\section*{Weak bond between hydrogen-terminated silicon and silicon dioxide: conductance quadratic in the stiffness}

\subsection*{Premises and conventions}

I join two solids by one spring of stiffness $k$. It connects end atom 1 (mass $m_1$) of solid 1 to end atom 2 (mass $m_2$) of solid 2. The displacements $u_1,u_2$ are measured along the bond from equilibrium, and the bond energy is $\frac12 k(u_1-u_2)^2$. My premises are these.

\begin{enumerate}
\item Both solids are harmonic, classical and infinitely extended, with continuous spectra.
\item With the bond cut, the free motions $u_1^0$ and $u_2^0$ are independent, have zero mean, and are thermal at $T_1$ and $T_2$. I define the conductance $G$ by these two temperatures.
\item The bond has been in place long enough for the switching transient to have decayed, so all averages are steady.
\item The integrals $\int_0^\infty\rho_i\,\omega^{-2}d\omega$ and $\int_0^\infty\rho_1\rho_2\,\omega^{-2}d\omega$ are finite, and so is the bound $A$ introduced below.
\end{enumerate}

Here $\rho_i(\omega)$ is the local vibrational density of end atom $i$ along the bond, taken with the bond cut. If $e_n$ is the component of the $n$th orthonormal, mass-weighted mode on that atom, then
\begin{equation}
\rho_i(\omega)=\sum_n e_n^2\,\delta(\omega-\omega_n),\qquad \int_0^\infty\rho_i\,d\omega=1 .
\end{equation}
Time factors are $e^{-i\omega t}$ and $\omega$ is an angular frequency.

\subsection*{Step 1: response of an end atom}

I write $u_i=\sum_n e_nq_n/\sqrt{m_i}$. A force $f$ on the end atom drives each mode by $\ddot q_n+\omega_n^2q_n=e_nf/\sqrt{m_i}$. The causal solution gives $u_i=\alpha_i f$ with
\begin{equation}
\alpha_i(\omega)=\frac1{m_i}\int_0^\infty\frac{\rho_i(\omega')\,d\omega'}{\omega'^2-(\omega+i0^+)^2}.
\label{alpha}
\end{equation}
For $\omega>0$ the imaginary part of the kernel is $\pi\delta(\omega'^2-\omega^2)=\pi\delta(\omega'-\omega)/(2\omega)$. Hence
\begin{equation}
\mathrm{Im}\,\alpha_i(\omega)=\frac{\pi\rho_i(\omega)}{2m_i\omega}.
\label{im}
\end{equation}

\subsection*{Step 2: thermal motion with the bond cut}

Equipartition gives $\langle q_n^2\rangle=k_BT_i/\omega_n^2$. I define the one-sided spectrum $S_i$ by $\langle (u_i^0)^2\rangle=\int_0^\infty S_i\,d\omega$. Summing over modes, each of which contributes at its own frequency, I get
\begin{equation}
S_i(\omega)=\frac{k_BT_i}{m_i}\,\frac{\rho_i(\omega)}{\omega^2}.
\label{noise}
\end{equation}

\subsection*{Step 3: force in the bond}

The bond exerts $f=k(u_1-u_2)$ on atom 2 and $-f$ on atom 1. Therefore $u_1=u_1^0-\alpha_1f$ and $u_2=u_2^0+\alpha_2f$. Subtracting and solving for $f$,
\begin{equation}
f=\frac{k\,(u_1^0-u_2^0)}{D},\qquad D(\omega)=1+k(\alpha_1+\alpha_2).
\label{force}
\end{equation}

\subsection*{Step 4: heat current}

First I keep the free motion of solid 1 alone, so that $u_2=\alpha_2f$. For $f=f_0\cos\omega t$ the velocity of atom 2 is $\mathrm{Re}(-i\omega\alpha_2f_0e^{-i\omega t})$, and the mean power into solid 2 is
\begin{equation}
\overline{f\dot u_2}=\tfrac12 f_0^2\,\omega\,\mathrm{Im}\,\alpha_2 .
\end{equation}
For a random force, $\frac12f_0^2$ becomes $S_f\,d\omega$, where $S_f=k^2S_1/|D|^2$ by (\ref{force}). With (\ref{im}) and (\ref{noise}) the power into solid 2 is
\begin{equation}
P_{1\to2}=\int_0^\infty \omega\,\frac{\pi\rho_2}{2m_2\omega}\,\frac{k^2}{|D|^2}\,\frac{k_BT_1\rho_1}{m_1\omega^2}\,d\omega .
\end{equation}
Next I keep the free motion of solid 2 alone. Exchanging the labels gives the power into solid 1: the same integral with $T_2$ in place of $T_1$. The mean bond energy is steady, so this power is drawn from solid 2. Cross terms between $u_1^0$ and $u_2^0$ average to zero, and the net current is $J=G(T_1-T_2)$ with
\begin{equation}
G=\frac{\pi k_Bk^2}{2m_1m_2}\int_0^\infty\frac{\rho_1(\omega)\rho_2(\omega)}{\omega^2\,|D(\omega)|^2}\,d\omega .
\label{full}
\end{equation}

\subsection*{Step 5: weak-bond limit}

Let $A$ be the largest value of $|\alpha_1+\alpha_2|$ over real frequencies, and take $kA<1$. The triangle inequality gives $1-kA\le|D|\le1+kA$. Inserting this in (\ref{full}),
\begin{equation}
\frac{G_0}{(1+kA)^2}\le G\le\frac{G_0}{(1-kA)^2},
\label{bounds}
\end{equation}
where
\begin{equation}
G_0=\frac{\pi k_Bk^2}{2m_1m_2}\int_0^\infty\frac{\rho_1(\omega)\rho_2(\omega)}{\omega^2}\,d\omega .
\label{main}
\end{equation}
Neither $A$ nor the integral in (\ref{main}) depends on $k$, because both belong to the cut solids. Both bounds on $G/G_0$ tend to 1 as $k\to0$. So the conductance is quadratic in the stiffness to leading order, with the coefficient in (\ref{main}). Doubling a weak $k$ multiplies $G_0$ by four.

\subsection*{Step 6: a density that can be integrated by hand}

For a number I need densities. I assume the same form for both end units, with a common band edge $\Omega$:
\begin{equation}
\rho(\omega)=\frac{2^4}{\pi\Omega^4}\,\omega^2\sqrt{\Omega^2-\omega^2},\qquad 0<\omega<\Omega .
\label{model}
\end{equation}
The substitution $\omega'^2=\frac12\Omega^2(1-\cos\varphi)$ turns $\rho\,d\omega'$ into $(2/\pi)\sin^2\varphi\,d\varphi$ on $0<\varphi<\pi$, which integrates to one.

To find $A$, I take $\omega$ in the upper half-plane and write $\omega^2=\frac12\Omega^2[1-\frac12(w+1/w)]$ with $|w|<1$. The denominator in (\ref{alpha}) becomes $\Omega^2(1-2w\cos\varphi+w^2)/(4w)$. The geometric series gives
\begin{equation}
\frac{\sin\varphi}{1-2w\cos\varphi+w^2}=\sum_{n=1}^\infty w^{n-1}\sin n\varphi .
\end{equation}
Multiplying by the remaining $\sin\varphi$ and integrating leaves the term $n=1$, so
\begin{equation}
\alpha_i=\frac{4w}{m_i\Omega^2}.
\end{equation}
On the real axis $|w|\le1$, with $|w|=1$ inside the band. Both responses share the same $w$, hence
\begin{equation}
A=\frac4{\Omega^2}\left(\frac1{m_1}+\frac1{m_2}\right),\qquad D=1+kA\,w .
\end{equation}

With $x=\omega/\Omega$ the integral in (\ref{main}) is
\begin{equation}
\int_0^\Omega\frac{\rho^2}{\omega^2}\,d\omega=\frac{2^8}{\pi^2\Omega^3}\int_0^1x^2(1-x^2)\,dx=\frac{2^9}{15\pi^2\Omega^3},
\end{equation}
and therefore
\begin{equation}
G_0=\frac{2^8}{15\pi}\,\frac{k_Bk^2}{m_1m_2\Omega^3}.
\label{closed}
\end{equation}

I can also keep $D$. Inside the band $w=e^{i\theta}$ with $\cos\theta=1-2x^2$. Writing $\varepsilon=kA$, I find from (\ref{full})
\begin{equation}
\frac{G}{G_0}=\frac{15}2\int_0^1\frac{x^2(1-x^2)\,dx}{1+2\varepsilon(1-2x^2)+\varepsilon^2}.
\label{ratio}
\end{equation}

\subsection*{Numerical illustration: the Si--H surface against the oxide}

I model each Si--H group as one rigid end mass, $m_1=$ 29.1 amu, and the end unit of the oxide as one oxygen atom, $m_2=$ 15.999 amu. I set the common edge $\Omega=2\pi c\tilde\nu$ from the silicon TO wavenumber $\tilde\nu=$ 517 cm$^{-1}$ (compiled value, Ioffe Institute). Using it as the edge of both model densities is an assumption. It gives $\Omega=$ 9.74 × 10¹³ s$^{-1}$.

The contact stiffness is assumed to be $k=$ 2 N/m per bond. Then $\varepsilon=$ 0.0492, which meets the condition $kA<1$. Equation (\ref{closed}) gives
\[
G_0=\mbox{2.53 \times 10^{-13} W/K per bond.}
\]
The integral (\ref{ratio}) gives $G/G_0=$ 0.986, so for this model the quadratic law exceeds the full harmonic result by 1.4\,\%.

The quadratic law (\ref{closed}) is compared with the full harmonic conductance from (\ref{ratio}) as $k$ varies within $kA<1$, with $m_1$, $m_2$ and $\Omega$ held at the values above. The two curves merge for a weak bond, and the quadratic law rises further and further above the full result as the bond stiffens. The vertical line marks the assumed contact, at $k=$ 2 N/m, where the curves still lie close together.

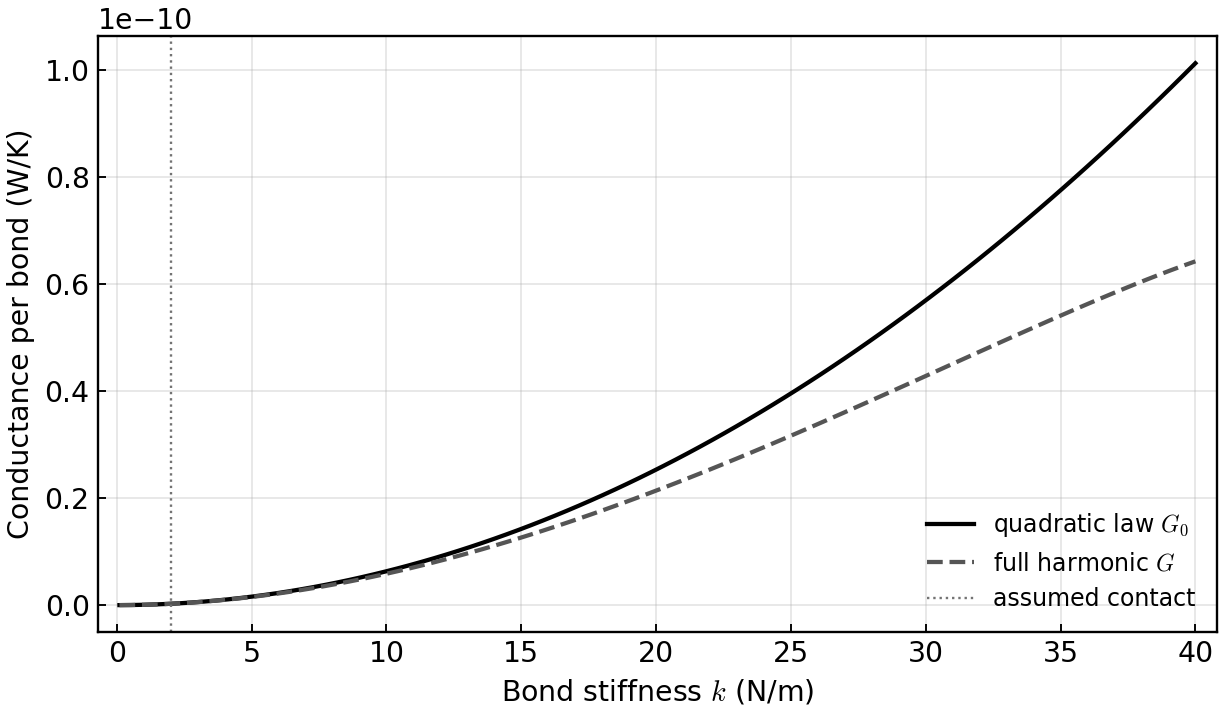

I further assume 5 × 10¹⁴ bonds per cm$^2$ that transmit independently, so that their conductances add. The conductance per area from the quadratic law is then 1.27 × 10⁶ W/(m$^2$\,K). A heat flux of 100 W/cm$^2$ through this model interface produces a temperature step of
\[
\Delta T=\mbox{0.790 K.}
\]